# Wire subbands and the film parabola in silicon

Consider an electron in a silicon wire that runs along [110]. In the [100] conduction valley the surfaces of constant energy are ellipsoids inclined to the wire, so motion along it is coupled to motion across its width $L_b$. The curves follow from a parabolic effective-mass model with hard walls. Black curves belong to the wire, with $j$ half-waves across the width; the dashed curve belongs to a film, which has no side walls.

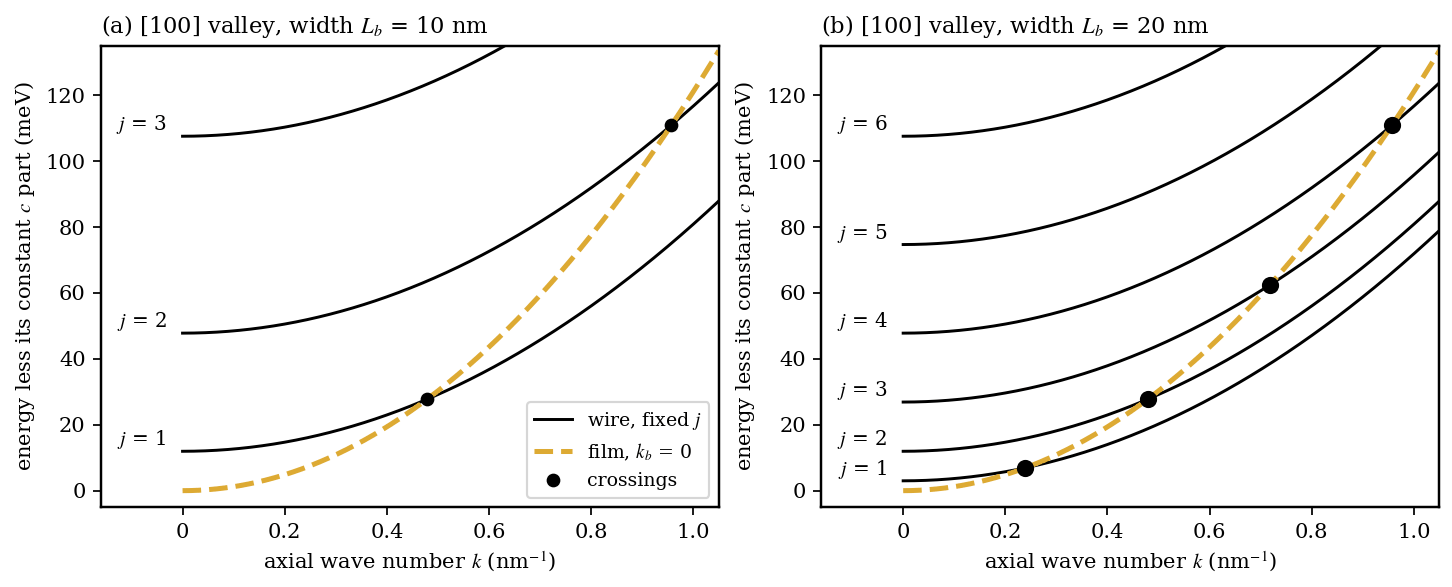

**Step 1: the inclined valley.** Let $k$ and $k_b$ be the wave numbers along the wire and across its width, counted from the valley minimum. Apart from a constant due to confinement in the height direction $c$,

$$E=\frac{\hbar^2}{2m}W\left[(k_b-rk)^2+(1-r^2)k^2\right],$$

where $m$ is the free electron mass, $W=3.18$ is an inverse mass in units of $1/m$, and $r=0.656$ measures the coupling caused by the inclination.

**Step 2: add walls.** A confined electron has no mean sideways velocity, which requires a mean $k_b$ of $rk$. Around this mean, the walls allow a standing wave made of two components, $k_b=rk\pm j\pi/L_b$. The first bracket then equals $(j\pi/L_b)^2$ at every $k$. It lifts a black curve without bending it, so all of them have the same shape, in both panels.

**Step 3: remove the side walls.** In the film $k_b$ is conserved and can be held at zero, which leaves $E=\hbar^2Wk^2/2m$. This is steeper than a subband by the factor $1/(1-r^2)\approx1.76$. To test it in (a), compare how far the dashed curve and the $j=1$ curve climb between $k=0$ and $1.0\ \mathrm{nm}^{-1}$.

**Step 4: find the crossings.** The curves meet where one component of the standing wave has $k_b=0$:

$$k_j=\frac{\pi}{r}\,\frac{j}{L_b}.$$

Only $j/L_b$ matters. Each dot in (a) therefore returns at the same place in (b), with $j$ doubled; the new dots in (b) are those with odd $j$. Since all dots lie on the film parabola, their energies scale as $(j/L_b)^2$.

Widening the wire thus never turns a black curve into the dashed one. It packs the black curves more closely, and the film electron passes from one to the next as $k$ grows. The lighter film mass describes that path; the heavier wire mass describes a single subband, and is the useful one when the subbands are spaced more widely than their broadening by scattering.

**A new case: 15 nm.** Start from the first dot in (a). The width has grown by a factor 3/2, so multiply the dot's wave number by 2/3 and its energy by 4/9. You should arrive near $0.32\ \mathrm{nm}^{-1}$ and 12 meV. The third crossing needs no arithmetic: $3/15=2/10$, so it falls on the upper dot of (a).